\section*{Question: why does my damped plasmon have a purity above one?}

I model the dipolar surface plasmon of a doped semiconductor nanocrystal as a harmonic oscillator. Here $q$ is the displacement of the carriers' centre of mass, $p$ its momentum, $M$ their total mass and $\omega_0$ the mode frequency. Friction enters through a memory kernel $\gamma(t)$ with Laplace transform $g(z)=\int_0^\infty e^{-zt}\gamma(t)\,dt$. Ohmic friction means $g(z)=\gamma$, a constant that I call the linewidth. My assumed model parameters are $\hbar\omega_0$ = 100 meV and $\hbar\gamma$ = 120 meV, so $a=\gamma/2\omega_0$ is 0.60. I want the equilibrium state at $T=0$.

\textbf{The following attempt is wrong}, but I cannot find where. With the Matsubara frequencies $\nu_n=2\pi nkT/\hbar$ and sums taken between symmetric limits, I wrote
\begin{equation}\label{wrongsum}
\begin{aligned}
\langle q^2\rangle&=\frac{kT}{M}\sum_{n=-\infty}^{\infty}\frac{1}{\omega_0^2+\nu_n^2+\gamma\nu_n},\\
\langle p^2\rangle&=MkT\sum_{n=-\infty}^{\infty}\frac{\omega_0^2+\gamma\nu_n}{\omega_0^2+\nu_n^2+\gamma\nu_n}.
\end{aligned}
\qquad\text{(wrong)}
\end{equation}
As $T\to0$, $kT\sum_n$ becomes $(\hbar/2\pi)\int d\nu$. For $0<a<1$, put $s=\nu+\gamma/2$ and $\Omega=\omega_0\sqrt{1-a^2}$. The denominator is then $s^2+\Omega^2$, and the second numerator is $\omega_0^2-\gamma^2/2+\gamma s$. The odd part drops out, and $\int ds/(s^2+\Omega^2)=\pi/\Omega$. In units of the undamped ground-state variances,
\begin{equation}
Q=\frac{2M\omega_0}{\hbar}\langle q^2\rangle,\qquad P=\frac{2\langle p^2\rangle}{M\hbar\omega_0},
\end{equation}
I get
\begin{equation}\label{wrongresult}
Q_{\rm w}=\frac{1}{\sqrt{1-a^2}},\qquad P_{\rm w}=\frac{1-2a^2}{\sqrt{1-a^2}}.\qquad\text{(wrong)}
\end{equation}
The purity $1/\sqrt{QP}$ comes out as 1.51. Which line fails, and how far off are the variances?

\section*{Answer}

\subsection*{The symptom}

The uncertainty relation requires $QP\ge1$ in any state, pure or mixed. Your result gives
\begin{equation}
Q_{\rm w}P_{\rm w}=1-\frac{a^2}{1-a^2}<1
\end{equation}
throughout $0<a<1$; with your parameters the product is 0.438. For $1/\sqrt2<a<1$ it even makes $\langle p^2\rangle$ negative. No density matrix has these moments. Since the violation is present at arbitrarily weak damping, the large linewidth is not its cause.

\subsection*{The faulty line}

Your integrals are correct, and the fault is in \eqref{wrongsum}. The damping term must be $\gamma|\nu_n|$, or in general $|\nu_n|\,g(|\nu_n|)$. Writing $\gamma\nu_n$ reverses the sign of the friction for every negative $n$. The modulus appears when the bath is integrated out.

\subsection*{The mended derivation}

Couple the oscillator linearly to harmonic bath modes,
\begin{equation}\label{ham}
H=\frac{p^2}{2M}+\frac{M\omega_0^2q^2}{2}+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\left(x_j-\frac{c_jq}{m_j\omega_j^2}\right)^2\right],
\end{equation}
and let the whole system be in its Gibbs state. Eliminating the $x_j$ from the equations of motion gives the friction force $-M\int_0^t\gamma(t-t')\dot q(t')\,dt'$. With $\kappa_j=c_j^2/(Mm_j\omega_j^2)$,
\begin{equation}\label{kernel}
\gamma(t)=\sum_j\kappa_j\cos\omega_jt,\qquad g(z)=\sum_j\frac{\kappa_jz}{z^2+\omega_j^2}\quad(z>0).
\end{equation}

The partition function $Z$ is an integral over imaginary-time paths of period $\hbar/kT$. Expand $q(\tau)=\sum_nq_ne^{i\nu_n\tau}$ with $q_{-n}=q_n^*$, and likewise $x_j(\tau)$. The Euclidean action is
\begin{equation}
\begin{aligned}
\frac{S}{\hbar}=\frac{1}{2kT}\sum_n\Bigg\{&M(\nu_n^2+\omega_0^2)|q_n|^2\\
&+\sum_jm_j\left[\nu_n^2|x_{jn}|^2+\omega_j^2\left|x_{jn}-\frac{c_jq_n}{m_j\omega_j^2}\right|^2\right]\Bigg\}.
\end{aligned}
\end{equation}
Complete the square about $x_{jn}=c_jq_n/[m_j(\nu_n^2+\omega_j^2)]$. The bath integrals give the free-bath partition function $Z_B$ and leave
\begin{equation}
\frac{S_{\rm eff}}{\hbar}=\frac{M}{2kT}\sum_nD(\nu_n)|q_n|^2,\qquad D(\nu)=\omega_0^2+\nu^2+K(\nu),
\end{equation}
where the influence functional contributes
\begin{equation}\label{K}
K(\nu)=\sum_j\frac{\kappa_j\nu^2}{\nu^2+\omega_j^2}=|\nu|\,g(|\nu|).
\end{equation}
Thus $K$ is even and non-negative, and $\gamma\nu$ is neither. The Laplace transform in \eqref{kernel} is defined for positive $z$, so the value $g=\gamma$ may be inserted in \eqref{K} after the modulus has been taken.

Each pair $(n,-n)$ is one complex integration variable and contributes a factor proportional to $1/D(\nu_n)$. The real variable $q_0$ is unaffected by the bath, because $K(0)=0$. Normalising to the uncoupled oscillator gives
\begin{equation}
\frac{Z}{Z_B}=\frac{kT}{\hbar\omega_0}\prod_{n=1}^{\infty}\frac{\nu_n^2}{D(\nu_n)}.
\end{equation}
From \eqref{ham}, $\partial\ln Z/\partial\omega_0^2=-M\langle q^2\rangle/2kT$. Also $M\,\partial\ln Z/\partial M=\langle p^2\rangle/2MkT$ at fixed $M\omega_0^2$ and fixed bath parameters; in this derivative $\omega_0^2$ and $K$ both scale as $1/M$. Hence
\begin{equation}\label{right}
\begin{aligned}
\langle q^2\rangle&=\frac{kT}{M}\sum_{n=-\infty}^{\infty}\frac{1}{\omega_0^2+\nu_n^2+|\nu_n|g(|\nu_n|)},\\
\langle p^2\rangle&=MkT\sum_{n=-\infty}^{\infty}\frac{\omega_0^2+|\nu_n|g(|\nu_n|)}{\omega_0^2+\nu_n^2+|\nu_n|g(|\nu_n|)}.
\end{aligned}
\end{equation}
These hold for the Hamiltonian \eqref{ham} at any coupling strength and temperature. The $n=0$ term occurs once and supplies the equipartition values $kT/M\omega_0^2$ and $MkT$.

\subsection*{The reduced state}

Since $H$ is quadratic, the reduced state is Gaussian with zero means. Time-reversal symmetry gives $\langle qp+pq\rangle=0$, so the two variances fix it:
\begin{equation}
\rho(q,q')=\frac{1}{\sqrt{2\pi\langle q^2\rangle}}\exp\left[-\frac{(q+q')^2}{8\langle q^2\rangle}-\frac{\langle p^2\rangle(q-q')^2}{2\hbar^2}\right].
\end{equation}
Integrating $\rho(q,q')^2$ over $(q+q')/2$ and $q-q'$ gives the purity
\begin{equation}
\mathrm{Tr}\,\rho^2=\frac{\hbar}{2\sqrt{\langle q^2\rangle\langle p^2\rangle}}=\frac{1}{\sqrt{QP}}.
\end{equation}
For a finite bath, let $\Omega_l$ be the normal-mode frequencies of $H$, and $w_l$ the squared components of the oscillator's mass-weighted coordinate on those modes, with $\sum_lw_l=1$. At $T=0$, $Q=\sum_lw_l\omega_0/\Omega_l$ and $P=\sum_lw_l\Omega_l/\omega_0$. Any nonzero coupling spreads the weight over different frequencies. The Cauchy--Schwarz inequality then gives $QP>1$, so the purity is below one even in the ground state.

\subsection*{Ohmic friction at zero temperature}

With $K=\gamma|\nu|$, the terms of the momentum sum fall as $1/|n|$ and the sum diverges. The bath therefore needs a cutoff. Take the Drude continuum, in which $\sum_j\kappa_j$ becomes $(2/\pi)\int_0^\infty d\omega\,\gamma\omega_D^2/(\omega^2+\omega_D^2)$. Then
\begin{equation}
\gamma(t)=\gamma\omega_De^{-\omega_Dt},\qquad K(\nu)=\frac{\gamma\omega_D|\nu|}{\omega_D+|\nu|},
\end{equation}
and at $T=0$ the sums \eqref{right} become
\begin{equation}\label{integrals}
\langle q^2\rangle=\frac{\hbar}{\pi M}\int_0^\infty\frac{d\nu}{D(\nu)},\qquad
\langle p^2\rangle=\frac{M\hbar}{\pi}\int_0^\infty\frac{\omega_0^2+K(\nu)}{D(\nu)}\,d\nu.
\end{equation}
The first integrand is bounded by $1/(\omega_0^2+\nu^2)$, so the limit $\omega_D\to\infty$ can be taken inside. Your substitution now starts at $s=\gamma/2$, and for $a<1$ it yields
\begin{equation}\label{qlim}
\langle q^2\rangle=\frac{\hbar}{\pi M\omega_0}\,\frac{\arccos a}{\sqrt{1-a^2}}.
\end{equation}
Split the second integral at $\Lambda$, with $\omega_0\ll\Lambda\ll\omega_D$. Below $\Lambda$, $K\to\gamma\nu$ and the integral tends to $\gamma\ln(\Lambda/\omega_0)+(\omega_0^2-\gamma^2/2)\arccos(a)/\Omega$. Above $\Lambda$, the integrand tends to $K/\nu^2$ and contributes $\gamma\ln(\omega_D/\Lambda)$. Up to terms that vanish as $\omega_D/\omega_0\to\infty$,
\begin{equation}\label{plim}
\langle p^2\rangle=\frac{M\hbar\gamma}{\pi}\ln\frac{\omega_D}{\omega_0}+(1-2a^2)M^2\omega_0^2\langle q^2\rangle.
\end{equation}

Your negative frequencies contributed these same expressions with $\gamma\to-\gamma$, so \eqref{wrongresult} is the average of \eqref{qlim} and \eqref{plim} over the two signs of the friction. In that average the logarithm cancels, and $\arccos a+\arccos(-a)=\pi$ removes the arccosine. This is why your momentum variance was finite without a cutoff.

\subsection*{The size of the error}

For the model plasmon at $T=0$, with an assumed cutoff $\hbar\omega_D$ = 2000 meV, the values are:

\begin{center}
\begin{tabular}{lccc}
\hline
 & $Q$ & $P$ & Purity\\
\hline
Modulus dropped (wrong), \eqref{wrongresult} & 1.25 & 0.350 & 1.51\\
Large-cutoff forms, \eqref{qlim} and \eqref{plim} & 0.738 & 2.50 & 0.737\\
Drude integrals, \eqref{integrals} & 0.751 & 2.71 & 0.700\\
\hline
\end{tabular}
\end{center}

Compared with the Drude integrals, your position variance is too large by a factor of 1.66, your momentum variance too small by a factor of 7.76, and your purity too large by a factor of 2.16. As $\omega_D\to\infty$, the first factor tends to $\pi/(2\arccos a)$, which is 1.69, and the second grows logarithmically without bound.

Your purity climbs above one as soon as there is any friction, whereas the purity from the Drude integrals falls below one. The figure shows both against the linewidth $\hbar\gamma$ at $T=0$, with $\hbar\omega_0$ = 100 meV and $\hbar\omega_D$ = 2000 meV held fixed. The large-cutoff forms follow the Drude curve, lying slightly above it.

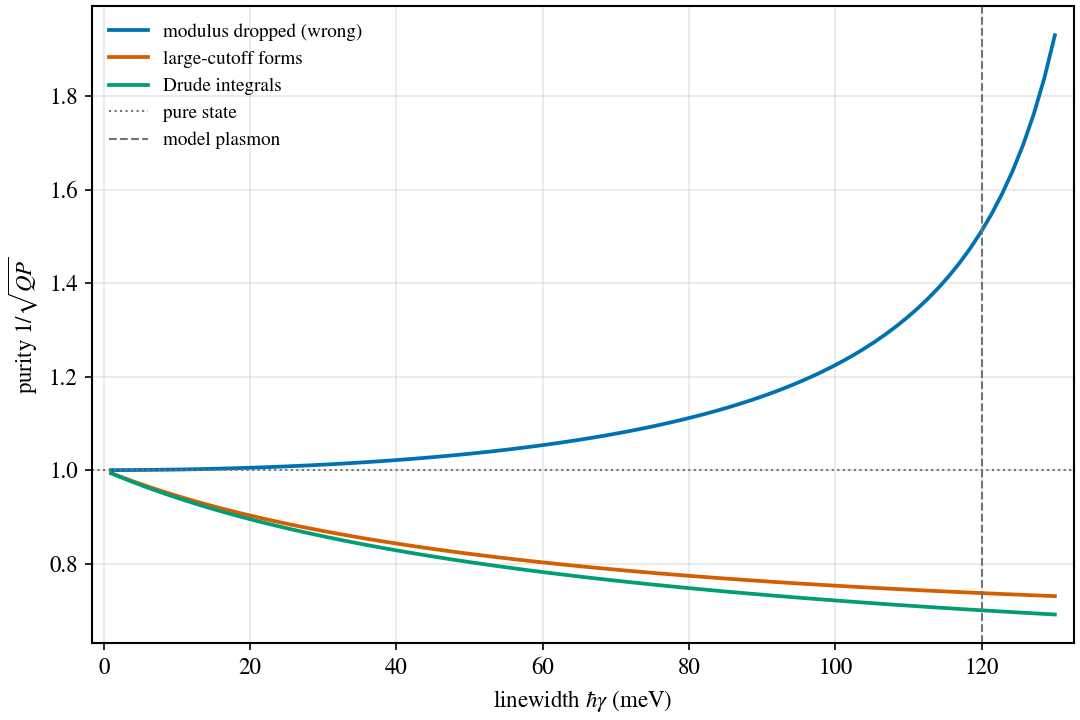

The slip also reverses the direction of both changes. In this model the bath narrows the position distribution ($Q<1$) and widens the momentum distribution ($P>1$), leaving the plasmon in a mixed state of purity 0.700.